\paragraph{1. At the start: a warning and the conventions.}
Multiconfiguration pair-density functional theory (MC-PDFT) evaluates a spin-density functional on two effective spin densities, built from the density $n$ and the on-top pair density $\Pi$ of a wave function. The construction contains a square root that is imaginary where $\Pi>n^2/4$. \textbf{The attempt in comment 5 leaves these regions out and is wrong.} The comments after it give the symptom, the faulty line, the repair and the size of the error.

We use Hartree atomic units, a nonrelativistic Hamiltonian, fixed nuclei and real orbitals. With spin densities $n_\uparrow$ and $n_\downarrow$, put $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. In terms of field operators, and wherever $n>0$,
\begin{equation}\label{eq:def}
\Pi(\mathbf r)=\langle\Psi|\psi_\uparrow^\dagger\psi_\downarrow^\dagger\psi_\downarrow\psi_\uparrow|\Psi\rangle,
\qquad R(\mathbf r)=\frac{4\Pi}{n^2},
\end{equation}
with all four operators at $\mathbf r$. This $\Pi$ is the value at coincidence of the pair density normalised to $N(N-1)/2$ for $N$ electrons. It is the squared norm of $\psi_\downarrow\psi_\uparrow|\Psi\rangle$, so $R\ge0$.

\paragraph{2. On the origin of the square root.}
For a single determinant Wick's theorem gives $\Pi=n_\uparrow n_\downarrow-|\langle\psi_\uparrow^\dagger\psi_\downarrow\rangle|^2$. If the determinant is collinear, each orbital has spin up or spin down and the last term vanishes:
\begin{equation}\label{eq:det}
\Pi=n_\uparrow n_\downarrow=\frac{n^2-m^2}{4},\qquad R=1-\frac{m^2}{n^2}.
\end{equation}
The two spin densities then have sum $n$ and product $\Pi$. They are the roots of $x^2-nx+\Pi=0$:
\begin{equation}\label{eq:trans}
n_\pm=\frac n2\,(1\pm\zeta),\qquad \zeta=\sqrt{1-R}.
\end{equation}
To translate is to use Eq.~\eqref{eq:trans} as the definition of effective spin densities for a state that need not be a determinant. The roots are real where the discriminant $D=n^2-4\Pi=n^2(1-R)$ is non-negative.

\paragraph{3. On the energy and its two limits.}
The MC-PDFT energy is
\begin{equation}\label{eq:E}
E=V_{nn}+\langle\Psi|T+V|\Psi\rangle+E_H[n]+E_{\rm ot}[n,\Pi],
\end{equation}
where $V_{nn}$ is the nuclear repulsion, $T$ the kinetic energy, $V$ the electron--nucleus attraction and $E_H$ the Hartree energy. The on-top energy $E_{\rm ot}$ is a spin-density functional evaluated on $n_\pm$. Throughout, we take local spin-density exchange without a correlation term. Its energy per volume is
\begin{equation}\label{eq:lsd}
-2^{1/3}C\left(n_+^{4/3}+n_-^{4/3}\right)=-C\,n^{4/3}f(\zeta),
\end{equation}
\begin{equation}\label{eq:f}
f(\zeta)=\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}}{2},\qquad C=\frac34\left(\frac3\pi\right)^{1/3}.
\end{equation}

For a collinear determinant $\zeta=|m|/n$. The sign of $m$ is lost, but $f$ is even, and $\langle T\rangle$ is the kinetic energy of the occupied orbitals. Equation~\eqref{eq:E} is therefore the spin-density functional energy of those orbitals.

For dissociated singlet H$_2$ take the spatial function $[u_A(1)u_B(2)+u_B(1)u_A(2)]/\sqrt2$, with atomic $1s$ orbitals $u_A$ and $u_B$ whose product tends to zero. Then $\Pi=2u_A^2u_B^2\to0$, so on each atom $R\to0$, $n_+\to n$ and $n_-\to0$, although $m=0$. At separation $d$ the interatomic parts of $V_{nn}$, $\langle V\rangle$ and $E_H$ cancel as $1/d-2/d+1/d$. The energy becomes that of two fully polarised atoms.

\paragraph{4. On the lithium doublet used here.}
The model has three orthonormal $s$ orbitals: a core orbital $a$, a valence orbital $v$ and a correlating orbital $b$. They come from Schmidt orthogonalisation of three normalised functions,
\begin{equation}\label{eq:basis}
a=\sqrt{\frac{\alpha^3}{\pi}}\,e^{-\alpha r},\qquad
\chi=\sqrt{\frac{\beta^5}{3\pi}}\,r\,e^{-\beta r},\qquad
\eta=\frac{2\alpha r-3}{\sqrt3}\,a .
\end{equation}
Since $\eta$ is orthogonal to $a$,
\begin{equation}\label{eq:orb}
v=\frac{\chi-Sa}{\sqrt{1-S^2}},\qquad b=\frac{\eta-Qv}{\sqrt{1-Q^2}},
\end{equation}
with the overlaps $S=\langle a|\chi\rangle$ and $Q=\langle\eta|v\rangle$ given by
\begin{equation}\label{eq:overlap}
S=\frac{24\sqrt{\alpha^3\beta^5/3}}{(\alpha+\beta)^4},\qquad
Q=\frac{S}{\sqrt{3(1-S^2)}}\left(\frac{8\alpha}{\alpha+\beta}-3\right).
\end{equation}
Mix the configurations $a^2v$ and $b^2v$ with coefficients $c=\cos\theta$ and $-s=-\sin\theta$. Each is a closed pair plus one spin-up electron, so the mixture is a doublet. With electrons 1 and 2 spin up and electron 3 spin down, its normalised spatial amplitude is
\begin{equation}\label{eq:wf}
\Phi=\frac{c\,[a(1)v(2)-v(1)a(2)]\,a(3)-s\,[b(1)v(2)-v(1)b(2)]\,b(3)}{\sqrt2}.
\end{equation}
We assume $\alpha=2.7$, $\beta=0.65$ and $\theta=0.03$. All numbers below belong to this model, and radial integrals are taken numerically out to $r=40$.

Integrating $\Phi^2$ over two electrons gives $n_\downarrow=\rho$ and $n_\uparrow=\rho+v^2$, where $\rho=c^2a^2+s^2b^2$. The on-top density is $\Pi(\mathbf r)=2\int\Phi(\mathbf r,\mathbf r_2,\mathbf r)^2\,d^3r_2$. As a function of $\mathbf r_2$, the amplitude $\sqrt2\,\Phi(\mathbf r,\mathbf r_2,\mathbf r)$ has the components $ca^2-sb^2$, $-cav$ and $sbv$ along $v$, $a$ and $b$. Their squares add up to $\Pi$:
\begin{equation}\label{eq:nPi}
n=2\rho+v^2,\qquad \Pi=(ca^2-sb^2)^2+\rho\,v^2 .
\end{equation}

\paragraph{5. The wrong attempt.}
The argument of this comment is false, and so is its result.

\emph{Step A.} The on-top density is the product of the two spin densities. A product of two real numbers with sum $n$ is at most $n^2/4$. Hence $R\le1$ for the lithium state.

\emph{Step B.} Points at which $\sqrt{1-R}$ comes out imaginary therefore carry no weight and can be ignored.

\emph{Step C.} Insert Eq.~\eqref{eq:nPi} and integrate where the root is real:
\begin{equation}\label{eq:wrong}
E_{\rm ot}^{\rm wrong}=-C\int_{R\le1}n^{4/3}f\bigl(\sqrt{1-R}\bigr)\,d^3r=-1.4602\ \text{hartree}\qquad\text{(wrong)}.
\end{equation}

\paragraph{6. The symptom.}
The attempt claims to use real spin densities that add up to $n$, and this claim can be checked. For $0\le\zeta\le1$,
\begin{equation}\label{eq:fprime}
f'(\zeta)=\frac23\left[(1+\zeta)^{1/3}-(1-\zeta)^{1/3}\right]\ge0,
\end{equation}
so $f$ rises from $f(0)=1$ to $f(1)=2^{1/3}$. Any division of $n$ into two non-negative parts must then satisfy
\begin{equation}\label{eq:bound}
2^{1/3}E_0\le E_{\rm ot}\le E_0,\qquad E_0=-C\int n^{4/3}\,d^3r .
\end{equation}
The model density gives $E_0=-1.5452$ hartree. The result \eqref{eq:wrong} lies above this upper bound by 0.0849 hartree: it has less exchange than the same density with no polarisation at all.

Counting electrons shows where the energy went. The density integrated over the domain of Eq.~\eqref{eq:wrong} gives 2.816 electrons instead of 3. The ignored points do carry weight.

\paragraph{7. The faulty line.}
It is Step A, which applies Eq.~\eqref{eq:det} to a sum of two determinants. For a general state the definitions give
\begin{equation}\label{eq:cov}
D=m^2-4\left(\Pi-n_\uparrow n_\downarrow\right).
\end{equation}
Thus $R>1$ wherever correlation raises $\Pi$ above $n_\uparrow n_\downarrow$ by more than $m^2/4$. In Eq.~\eqref{eq:nPi} the terms in $\rho v^2$ cancel between $n^2$ and $4\Pi$, leaving $D=v^4+4\rho^2-4(ca^2-sb^2)^2$. With $c^2+s^2=1$ and $k=2cs=\sin2\theta$ this becomes
\begin{equation}\label{eq:D}
D=v^4+4k\,a^2b^2-k^2\,(a^2-b^2)^2 .
\end{equation}
The term linear in $k$ vanishes at a node $r_*$ of $b$. Marking values there by a star, we have
\begin{equation}\label{eq:node}
R_*-1=\frac{k^2a_*^4-v_*^4}{(2c^2a_*^2+v_*^2)^2},
\end{equation}
which is positive when $|k|>v_*^2/a_*^2$. The model has a node at $r_*=0.545$ bohr, where $v_*^2/a_*^2=0.00876$, while $k=0.0600$. The condition is met, and $R_*=1.00087$.

A numerical search for the sign changes of Eq.~\eqref{eq:D} finds one shell with $R>1$, between $r_1=0.509$ and $r_2=0.583$ bohr. It holds the missing 0.184 electrons. At its edges $R=1$ and the exchange energy per volume is $-Cn^{4/3}$. Step B makes it jump from that value to zero.

The same formula turns this jump into a discontinuity of the total energy. Remove the valence electron by setting $v=0$ in Eqs.~\eqref{eq:nPi} and \eqref{eq:D}, with $a$ and $b$ unchanged, to obtain a Li$^+$ singlet. At $\theta=0$ it has $R=1$ everywhere and
\begin{equation}\label{eq:ion}
E_{\rm ot}=-C\int(2a^2)^{4/3}\,d^3r=-\frac{27}{64}\,\frac{2^{4/3}C\alpha}{\pi^{1/3}}=-1.447\ \text{hartree}.
\end{equation}
For $-\pi/2<\theta<0$, both remaining terms of $D$ are non-positive, and they cannot vanish together because $a>0$. Then $R>1$ everywhere and the rule \eqref{eq:wrong} returns zero. An arbitrarily small change of the wave function would remove the whole exchange energy.

\paragraph{8. The mended derivation.}
Agreement with spin-density functional theory for determinants fixes the integrand on $0\le R\le1$ and sets no condition beyond. The range $R>1$ needs a definition of its own. We require real, non-negative $n_\pm$ with sum $n$, and choose their product as close to $\Pi$ as possible. The mismatch is
\begin{equation}\label{eq:mismatch}
|n_+n_--\Pi|=\frac{n^2}{4}\,\bigl|1-\zeta^2-R\bigr|,\qquad 0\le\zeta\le1 .
\end{equation}
For $R\le1$ it vanishes at $\zeta=\sqrt{1-R}$. For $R>1$ it equals $n^2(\zeta^2+R-1)/4$, which is smallest at $\zeta=0$. The complete translation is therefore
\begin{equation}\label{eq:mend}
n_\pm=\frac n2\,(1\pm\zeta_t),\qquad
\zeta_t=\begin{cases}\sqrt{1-R},&R\le1,\\ 0,&R>1,\end{cases}
\end{equation}
and the on-top energy is
\begin{equation}\label{eq:right}
E_{\rm ot}=-C\int_{R\le1}n^{4/3}f\bigl(\sqrt{1-R}\bigr)\,d^3r-C\int_{R>1}n^{4/3}\,d^3r .
\end{equation}
Where the root is imaginary, the polarisation is set to zero and the density is kept. The integrand is continuous at $R=1$, every electron is counted, and the bounds \eqref{eq:bound} hold by construction. Both limits of comment 3 are unchanged. For the Li$^+$ state with negative $\theta$ the energy is $E_0$, which tends to Eq.~\eqref{eq:ion} as $\theta\to0$.

\paragraph{9. The size of the error.}
For a given wave function the first three terms of Eq.~\eqref{eq:E} are the same in both treatments. The error of the total energy is thus the omitted integral,
\begin{equation}\label{eq:err}
\Delta E=E_{\rm ot}^{\rm wrong}-E_{\rm ot}=4\pi C\int_{r_1}^{r_2}n^{4/3}\,r^2\,dr=0.118\ \text{hartree}.
\end{equation}
The wrong energy is too high by 3.22 eV, or 7.5 per cent of $|E_{\rm ot}|$.

\begin{center}
\begin{tabular}{lr}
\hline
Evaluation for the lithium model & Exchange energy (hartree)\\
\hline
Single determinant, $\theta=0$ & $-1.5649$\\
Two configurations, upper bound $E_0$ & $-1.5452$\\
Two configurations, shell ignored (wrong) & $-1.4602$\\
Two configurations, Eq.~\eqref{eq:right} & $-1.5787$\\
\hline
\end{tabular}
\end{center}

Admixing the second configuration lowers the on-top energy by 0.0138 hartree. The wrong attempt has it rise by 0.105 hartree, so it reverses the sign of the effect.

The radial exchange energy density, $4\pi r^2$ times the exchange energy per volume, is plotted for both treatments at $\alpha=2.7$, $\beta=0.65$ and $\theta=0.03$. The curves coincide except in the shell between 0.509 and 0.583 bohr around the node of $b$, where the wrong one jumps to zero and that of Eq.~\eqref{eq:right} passes through continuously. The area between them is the error $\Delta E=0.118$ hartree.

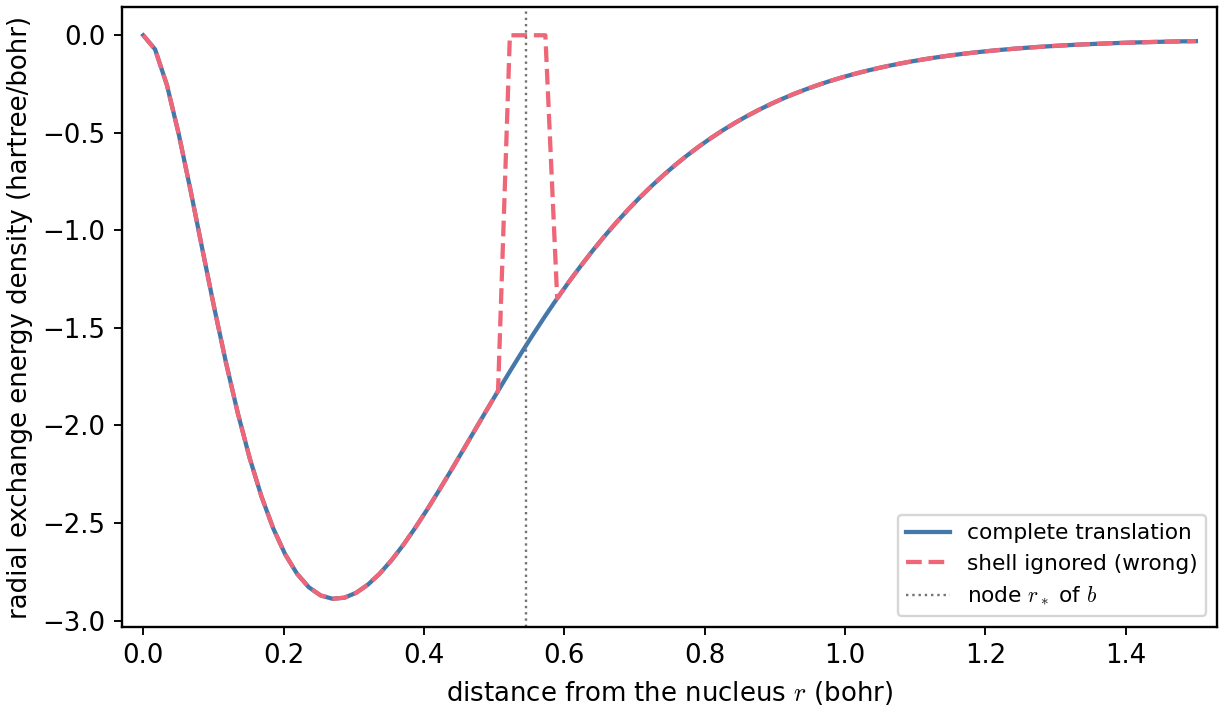

\paragraph{10. On why so small an excess of $R$ costs so much.}
The omitted integrand in Eq.~\eqref{eq:err} contains no factor $R-1$; the loss is set by the width of the shell. To estimate the width, hold $a$ and $v$ at their values at $r_*$, put $b=b'_*(r-r_*)$ and drop $b^4$ in Eq.~\eqref{eq:D}. Then $D\approx v_*^4-k^2a_*^4+(4k+2k^2)a_*^2b^2$, and its zeros are a distance $w$ apart:
\begin{equation}\label{eq:width}
w=\frac{2}{a_*|b'_*|}\sqrt{\frac{k^2a_*^4-v_*^4}{4k+2k^2}},\qquad
\Delta E\approx4\pi C\,r_*^2\,n_*^{4/3}\,w .
\end{equation}
This gives $w=0.0745$ bohr and $\Delta E\approx0.118$ hartree, each within 2 per cent of the numerical result. For $v_*^2/a_*^2\ll k\ll1$, Eq.~\eqref{eq:node} reduces to $R_*-1\approx k^2/4$, whereas $w\approx\sqrt k\,a_*/|b'_*|$. In this range the excess of $R$ is quadratic in the mixing, but the error grows as its square root.

\paragraph{11. On keeping the imaginary root.}
Equation~\eqref{eq:mend} is a choice, so its influence on $\Delta E$ needs a check. A second continuous choice gives up real $n_\pm$ and puts $\zeta=iy$, with $y=\sqrt{R-1}$. On the principal branch the two terms of $f$ are complex conjugates, and their sum is real:
\begin{equation}\label{eq:cont}
f(iy)=(1+y^2)^{2/3}\cos\!\left(\tfrac43\arctan y\right)=1-\tfrac29\,(R-1)+O\bigl((R-1)^2\bigr).
\end{equation}
Using this in the shell raises the lithium energy above that of Eq.~\eqref{eq:right} by 0.42 meV, less than a thousandth of $\Delta E$. Both continuous choices give the shell a factor $f$ that tends to 1 as $R\to1$, where the wrong attempt gives it the factor 0.